# Why do oxygen vacancies in undoped SnO₂ diffuse faster than their own diffusivity?

## Question

I am modelling an undoped SnO₂ crystal film at 1100 K. Its faces are perpendicular to the $c$ axis, and both touch the gas. The mobile charges are doubly ionised oxygen vacancies (charge $+2e$, concentration $v$) and the electrons that they released (concentration $n$), so $n=2v$. There are no other charged defects and no holes, and no wires are attached.

At first the film holds a uniform vacancy concentration $v_0$. At $t=0$ the gas is made more oxidising. I assume that surface exchange is fast enough to hold both faces at a lower concentration $v_1$ from then on. Vacancies are neither created nor removed inside the film.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 1100 K | given |
| film thickness $L$ | 5000 nm | given |
| initial concentration $v_0$ | 1.2 × 10¹⁷ cm⁻³ | given |
| final concentration $v_1$ | 10¹⁷ cm⁻³ | given |
| fraction of the excess left, $q$ | 0.1 | given |
| vacancy diffusivity along $c$, $D_V$ | 10⁻¹⁰ cm²/s | assumed |
| electron mobility along $c$, $\mu_n$ | 20 cm²/(V s) | assumed |
| density-of-states mass of the electrons | 0.3 $m_e$ | assumed |
| static dielectric constant along $c$, $\varepsilon_r$ | 9.58 | compiled value, Wang 2024 |

The temperature of the dielectric constant is not stated, so I also assume that it holds at 1100 K.

1. Which diffusion coefficient $D_\text{chem}$ governs the vacancy profile, and what is its value?
2. How long does it take until the mean excess concentration has fallen to the fraction $q$ of $v_0-v_1$?
3. What are the electric field and the vacancy flux at the face $x=0$ at that time?
4. How small may the electron mobility be before $D_\text{chem}$ drops below 9/10 of its fast-electron limit?

## Answer

**In short:** the vacancies and electrons move together with

$$D_\text{chem}=\frac{3D_VD_n}{2D_V+D_n},$$

which tends to $3D_V$ when $D_n\gg D_V$. In your model it is 3.00 × 10⁻¹⁰ cm²/s, and the excess falls to the fraction 0.1 after 177 s. These results belong to the model, since they rest on the assumed transport parameters.

### 1. The common diffusion coefficient

Let $x$ run from one face to the other, and let $E$ be the electric field along $x$. Fluxes count particles, positive towards larger $x$. The vacancies are taken as dilute and the electrons as nondegenerate, so the Einstein relation gives each species a drift velocity of $D/k_BT$ times the electric force. With the forces $+2eE$ and $-eE$,

$$J_V=-D_V\frac{\partial v}{\partial x}+\frac{2eE}{k_BT}D_Vv,\qquad
J_n=-D_n\frac{\partial n}{\partial x}-\frac{eE}{k_BT}D_nn .$$

The electric current density is $j=e(2J_V-J_n)$. Charge conservation and neutrality make $j$ independent of $x$. Oxygen enters and leaves as a neutral gas and no wires are attached, so $j=0$ at the faces and hence everywhere:

$$J_n=2J_V .$$

Insert $n=2v$ and divide by 2:

$$-D_V\frac{\partial v}{\partial x}+\frac{2eE}{k_BT}D_Vv=-D_n\frac{\partial v}{\partial x}-\frac{eE}{k_BT}D_nv .$$

Solving for the field gives

$$\boxed{E=-\frac{k_BT}{e}\,f\,\frac1v\frac{\partial v}{\partial x},\qquad f=\frac{D_n-D_V}{D_n+2D_V}}$$

Put this field back into the vacancy flux:

$$J_V=-D_V(1+2f)\frac{\partial v}{\partial x},\qquad 1+2f=\frac{3D_n}{D_n+2D_V}.$$

Therefore

$$\boxed{J_V=-D_\text{chem}\frac{\partial v}{\partial x},\qquad D_\text{chem}=\frac{3D_VD_n}{2D_V+D_n}}$$

The same result reads $3/D_\text{chem}=1/D_V+2/D_n$, and it has three simple cases:

- **Fast electrons**, $D_n\gg D_V$: $D_\text{chem}\to3D_V$.
- **Equal diffusivities**, $D_n=D_V$: the field vanishes and $D_\text{chem}=D_V$.
- **Slow electrons**, $D_n\ll D_V$: $D_\text{chem}\to\tfrac32D_n$.

The factor 3 has a direct reading. For fast electrons $f\to1$, so the force $2eE$ on a vacancy tends to $-2k_BT\,\partial(\ln v)/\partial x$. Its drift adds twice the ordinary diffusion flux, in the same direction.

For the numbers, the Einstein relation gives

$$D_n=\mu_n\frac{k_BT}{e}.$$

With $k_BT/e$ = 0.09479 V, this is $D_n$ = 1.90 cm²/s. The relative shortfall of $D_\text{chem}$ from $3D_V$ is

$$1-\frac{D_\text{chem}}{3D_V}=\frac{2D_V}{2D_V+D_n},$$

which equals 1.1 × 10⁻¹⁰. Hence $D_\text{chem}$ = 3.00 × 10⁻¹⁰ cm²/s.

### 2. The relaxation time

Vacancies are conserved inside the film, and $D_\text{chem}$ does not depend on $v$. The continuity equation is therefore linear:

$$\frac{\partial v}{\partial t}=D_\text{chem}\frac{\partial^2v}{\partial x^2}.$$

Write $\Delta=v_0-v_1$. The excess $v-v_1$ equals $\Delta$ at the start and is zero at both faces afterwards. Its sine series is

$$v-v_1=\sum_{m=1,3,5,\dots}\frac{4\Delta}{m\pi}\sin\frac{m\pi x}{L}\,e^{-m^2t/\tau},\qquad \tau=\frac{L^2}{\pi^2D_\text{chem}} .$$

The mean of $\sin(m\pi x/L)$ over the film is $2/(m\pi)$ for odd $m$, so the fraction of the excess that remains is

$$\frac{\langle v\rangle-v_1}{\Delta}=\frac{8}{\pi^2}\sum_{m=1,3,5,\dots}\frac{e^{-m^2t/\tau}}{m^2}.$$

Keep the first term and set it equal to $q$:

$$\boxed{t_q=\tau\ln\frac{8}{\pi^2q}}$$

With your data $\tau$ = 84.4 s and $t_q$ = 177 s. At this time the second term of the sum is 6.0 × 10⁻⁹ times the first, which justifies keeping one term.

If you put $D_V$ in place of $D_\text{chem}$, you leave out the field. The same formula then returns 530 s, which is too long by the factor $D_\text{chem}/D_V$ = 3.

### 3. Field and flux at the face

At $t_q$ the first term has the amplitude

$$A=\frac{4\Delta}{\pi}e^{-t_q/\tau}=\frac{\pi q\Delta}{2},$$

since $e^{-t_q/\tau}=\pi^2q/8$. The slope at $x=0$ is then

$$\left.\frac{\partial v}{\partial x}\right|_0=\frac{\pi A}{L}=\frac{\pi^2q\Delta}{2L},$$

or 1.97 × 10¹⁹ cm⁻⁴. At the face $v=v_1$, so the field is

$$E(0)=-\frac{k_BT}{e}\,f\,\frac{\pi^2q\Delta}{2Lv_1},$$

which gives $E(0)$ = −18.7 V/cm. The minus sign means that the field points out of the film at $x=0$ and pulls the positive vacancies outwards.

The vacancy flux $J_V=-D_\text{chem}\,\partial v/\partial x$ can be split into its two parts:

| Part of $J_V$ at $x=0$ | Value in cm⁻² s⁻¹ |
|---|---|
| diffusion, $-D_V\,\partial v/\partial x$ | −1.97 × 10⁹ |
| drift, $2eED_Vv_1/k_BT$ | −3.95 × 10⁹ |
| sum | −5.92 × 10⁹ |

Electrons flow to the same face at twice this rate, $J_n=2J_V$, so the net current is zero. Their diffusion part alone would be −7.48 × 10¹⁹ cm⁻² s⁻¹. The field opposes it and leaves a total of −1.18 × 10¹⁰ cm⁻² s⁻¹.

### 4. How slow may the electrons be?

Let $r=D_n/D_V$. The condition is

$$\frac{D_\text{chem}}{3D_V}=\frac{r}{2+r}\ge\frac{9}{10}\quad\Longrightarrow\quad r\ge18 .$$

In terms of the mobility,

$$\mu_n\ge\frac{18\,eD_V}{k_BT},$$

which is 1.90 × 10⁻⁸ cm²/(V s). The assumed mobility of 20 cm²/(V s) is above this bound.

How fast must the electrons be for the vacancies to approach the limit $3D_V$? The plot shows $D_\text{chem}/D_V$ against $r$, a curve that holds for any fixed $D_V$. It rises steeply while the two diffusivities are comparable, crosses 9/10 of the limit at the bound on $r$ derived above, and then flattens, so still faster electrons hardly change $D_\text{chem}$.

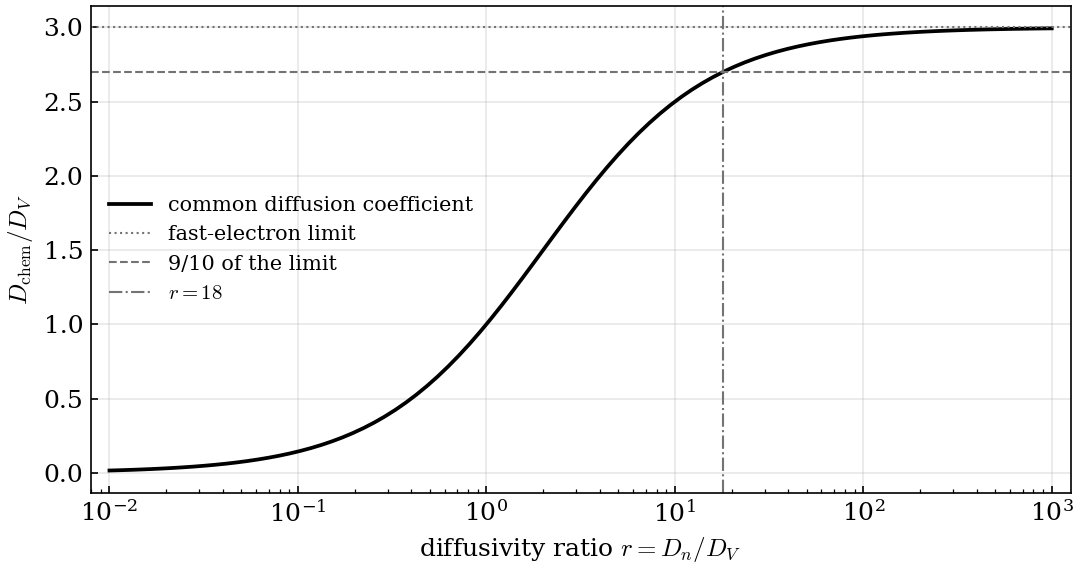

### Do the premises hold together?

**Nondegenerate electrons.** The largest electron concentration is $2v_0$ = 2.40 × 10¹⁷ cm⁻³. For a parabolic band with the assumed mass $m^*$, the effective density of states is

$$N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2},$$

or 2.90 × 10¹⁹ cm⁻³. The ratio $2v_0/N_c$ is 0.0083.

For Fermi–Dirac statistics, the balance of drift and diffusion in equilibrium gives $eD_n/(\mu_nk_BT)=F_{1/2}(\eta)/F_{-1/2}(\eta)$. Here $\eta$ is the Fermi level above the band edge in units of $k_BT$, and $F_j$ is the Fermi–Dirac integral normalised by $1/\Gamma(j+1)$. At the Boltzmann value $\eta=\ln(2v_0/N_c)$ this factor is 1.0029, compared with 1 in the Einstein relation used above.

**Neutrality.** The field requires a small space charge $\rho=\varepsilon_r\varepsilon_0\,\partial E/\partial x$. At $t_q$ the profile is $v=v_1+As$ with $s=\sin(\pi x/L)$, and differentiation gives

$$-\frac{\partial^2\ln v}{\partial x^2}=\frac{\pi^2A}{L^2}\,\frac{v_1s+A}{(v_1+As)^2}.$$

Because $A<v_1$ and $0\le s\le1$, we have $v_1s+A\le v_1+As$. The last fraction is therefore at most $1/v_1$. Relative to the vacancy charge density $2ev$, the space charge obeys

$$\frac{\rho}{2ev}\le\frac{\varepsilon_r\varepsilon_0k_BT}{2e^2v_1}\,f\,\frac{\pi^2A}{L^2v_1}.$$

The right-hand side is 3.1 × 10⁻⁶. At $t_q$ the profile is thus consistent with $n=2v$ to that relative accuracy, while the field that couples the two species is still 18.7 V/cm at the face.